## Appendix: Optimum silicon conductivity of a slow-wave metal–insulator–semiconductor line

### Problem

Two perfectly conducting parallel plates of unlimited width enclose an SiO₂ layer of thickness $h_1$ = 1 µm on a silicon wafer of thickness $h_2$ = 250 µm. The plate spacing is $h=h_1+h_2$, and both layers have the permeability $\mu_0$.

The oxide is lossless, with an assumed relative permittivity $\varepsilon_1/\varepsilon_0$ = 4, so the numerical results are those of this model. The silicon has $\varepsilon_s/\varepsilon_0$ = 11.7 (compiled value at 300 K, Ioffe Institute). Its conductivity $\sigma$ is taken as real, independent of frequency and uniform up to the oxide interface.

1. Derive the phase velocity and the leading attenuation of the fundamental transverse magnetic wave at low frequency.
2. Find the conductivity that minimises this attenuation, and the range in which the attenuation stays within twice its minimum.
3. Evaluate the results at $f$ = 1 GHz and compare them with the unexpanded dispersion relation.

### Solution

**Dispersion relation.** Let the silicon fill $0<y<h_2$ and the oxide $h_2<y<h$. Fields are peak amplitudes and vary as $e^{i(\omega t-kz)}$, with $\omega=2\pi f$ and $k=\beta-i\alpha$, so $\alpha$ is the amplitude attenuation per unit length. The complex permittivity of the silicon is then $\varepsilon_2=\varepsilon_s-i\sigma/\omega$. For a magnetic field along $x$, Maxwell's equations in layer $j$ give

$$\frac{\partial^2H_x}{\partial y^2}=\kappa_j^2H_x,\qquad E_y=-\frac{kH_x}{\omega\varepsilon_j},\qquad E_z=-\frac{1}{i\omega\varepsilon_j}\frac{\partial H_x}{\partial y},$$

where $\kappa_j^2=k^2-\omega^2\mu_0\varepsilon_j$. Since $E_z$ vanishes on the plates, $H_x=A\cosh\kappa_2y$ in the silicon and $H_x=B\cosh\kappa_1(h-y)$ in the oxide. Continuity of $H_x$ and $E_z$ at $y=h_2$ requires

$$\frac{\kappa_1}{\varepsilon_1}\tanh\kappa_1h_1+\frac{\kappa_2}{\varepsilon_2}\tanh\kappa_2h_2=0. \tag{1}$$

With $T_j=\tanh(\kappa_jh_j)/(\kappa_jh_j)$, each term equals $(k^2/\varepsilon_j-\omega^2\mu_0)h_jT_j$. Hence

$$k^2=\omega^2\mu_0\,\frac{h_1T_1+h_2T_2}{h_1T_1/\varepsilon_1+h_2T_2/\varepsilon_2}. \tag{2}$$

**Low-frequency expansion.** Take the branch with $k\propto\omega$ as $\omega\to0$, under the premises that

$$\frac{\omega\varepsilon_s}{\sigma},\qquad \frac{\omega\varepsilon_1h_2}{\sigma h_1},\qquad \frac{\omega\mu_0\sigma h_2^2}{3},\qquad |k|^2h^2 \tag{3}$$

are all small compared with 1. Using $\tanh u/u=1-u^2/3+\dots$, we have to first order in $\omega$

$$T_1=1,\qquad T_2=1-\frac{i\omega\mu_0\sigma h_2^2}{3},\qquad \frac{1}{\varepsilon_2}=\frac{i\omega}{\sigma}.$$

Equation (2) becomes

$$k^2=\frac{\omega^2}{v^2}\left[1-i\omega(\tau_e+\tau_m)+O(\omega^2)\right],$$

with

$$v=\sqrt{\frac{h_1}{\mu_0\varepsilon_1h}},\qquad \tau_e=\frac{\varepsilon_1h_2}{\sigma h_1},\qquad \tau_m=\frac{\mu_0\sigma h_2^3}{3h}. \tag{4}$$

The square root gives, to leading order,

$$\beta=\frac{\omega}{v},\qquad \alpha=\frac{\omega^2}{2v}(\tau_e+\tau_m). \tag{5}$$

The phase velocity is $v=1/\sqrt{LC}$, where $C=\varepsilon_1/h_1$ is the capacitance per area and $L=\mu_0h$ is the inductance per square. The wave is slow because the oxide thickness sets $C$, whereas the whole spacing sets $L$. The permittivity $\varepsilon_s$ drops out at this order.

**Origin of the two terms.** To leading order the wave carries the power $P=|A|^2h_1/(2v\varepsilon_1)$ per unit width. In the silicon it drives a vertical current density of magnitude $\omega|A|/v$ and a longitudinal electric field of magnitude $\omega\mu_0y|A|$. The Joule heat per unit plate area is

$$D=\frac{|A|^2}{2}\int_0^{h_2}\left(\frac{\omega^2}{\sigma v^2}+\sigma\omega^2\mu_0^2y^2\right)dy,$$

and $\alpha=D/(2P)$ reproduces Eq. (5). Thus $\tau_e$ describes the current that charges the oxide through the wafer, and $\tau_m$ describes the longitudinal eddy current.

**Optimum.** Since $\tau_e\propto1/\sigma$ and $\tau_m\propto\sigma$, their product is independent of $\sigma$, and their sum is least when they are equal. This gives

$$\sigma_{\rm opt}=\frac{1}{h_2}\sqrt{\frac{3\varepsilon_1(h_1+h_2)}{\mu_0h_1}},\qquad \alpha_{\min}=\frac{\omega^2\mu_0\varepsilon_1h_2^2}{\sqrt3\,h_1}. \tag{6}$$

Within the premises (3), the optimum conductivity is independent of frequency. For other conductivities,

$$\frac{\alpha}{\alpha_{\min}}=\frac12\left(\frac{\sigma}{\sigma_{\rm opt}}+\frac{\sigma_{\rm opt}}{\sigma}\right),$$

so $\alpha\le2\alpha_{\min}$ for $2-\sqrt3\le\sigma/\sigma_{\rm opt}\le2+\sqrt3$.

**Numbers.** The data give $C$ = 3.54 × 10⁻⁵ F/m² and $L$ = 3.15 × 10⁻¹⁰ H. Therefore

$v=1/\sqrt{LC}$ = 9.46 × 10⁶ m/s,

which is slower than light in vacuum by a factor of 31.7. The square root in Eq. (6) has the unit $\sqrt{\mathrm{F/H}}=\mathrm{S}$, and

$\sigma_{\rm opt}$ = (0.146 S)/(2.50 × 10⁻⁴ m) = **583 S/m**.

This corresponds to a resistivity of 0.172 Ω cm. The leading attenuation stays within twice its minimum from 156 S/m to 2170 S/m.

At the optimum, $\tau_e=\tau_m$ = 15.2 ps. With $\omega$ = 6.28 × 10⁹ s⁻¹, Eq. (5) gives $\beta$ = 664 rad/m, a wavelength of 9.46 mm, and

$\alpha_{\min}$ = (6.28 × 10⁹ s⁻¹)² × (1.52 × 10⁻¹¹ s)/(9.46 × 10⁶ m/s) = **63.4 Np/m**.

At $20/\ln10$ decibels per neper, this is 0.551 dB/mm.

**Comparison with the unexpanded relation.** At $\sigma_{\rm opt}$ and with $k\approx\omega/v$, the four parameters in (3) are, in order, 0.0011, 0.095, 0.096 and 0.028. Solved numerically, Eq. (1) has a root near $k=\omega/v$ with $\beta$ = 652 rad/m and $\alpha$ = 60.4 Np/m. At this frequency and conductivity the leading-order formulas therefore overestimate the phase constant by 1.8% and the attenuation by 4.9%.

A broad minimum of the attenuation lies at $\sigma_{\rm opt}$ = 583 S/m, where the falling charging term $\omega^2\tau_e/(2v)$ crosses the rising eddy-current term $\omega^2\tau_m/(2v)$. The figure shows both terms and their sum against $\sigma$ for $f$ = 1 GHz, $h_1$ = 1 µm and $h_2$ = 250 µm, with the numerical root of Eq. (1) as a point just below the minimum. The curves are leading-order results, and the premises (3) are less well satisfied towards either end of the range.

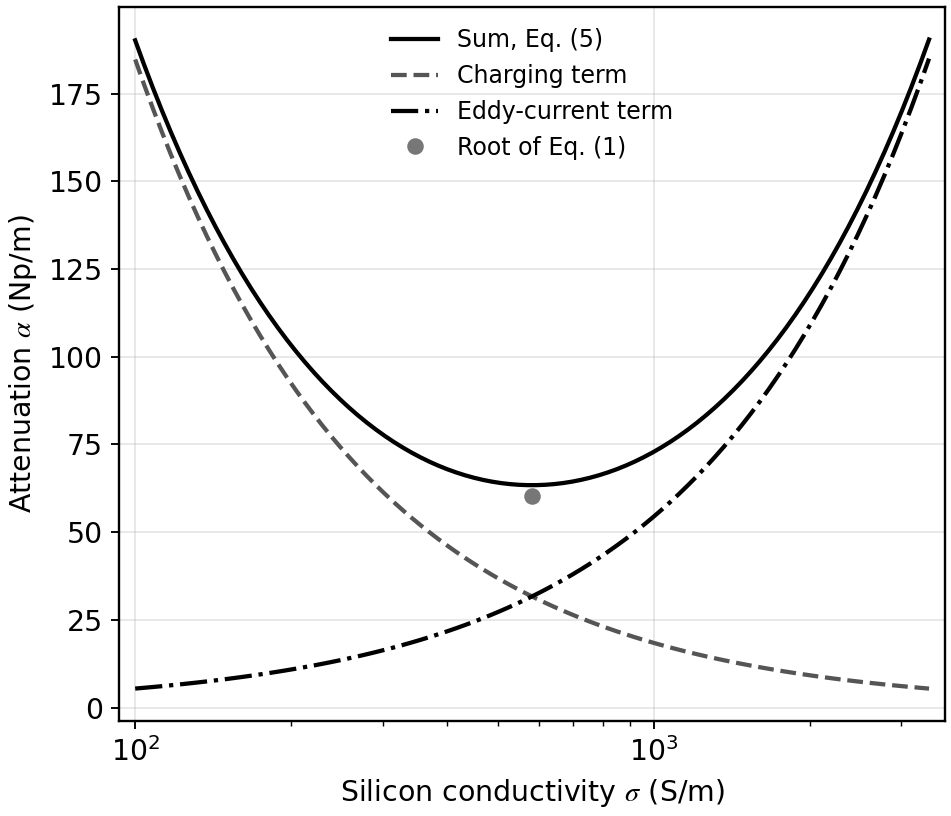

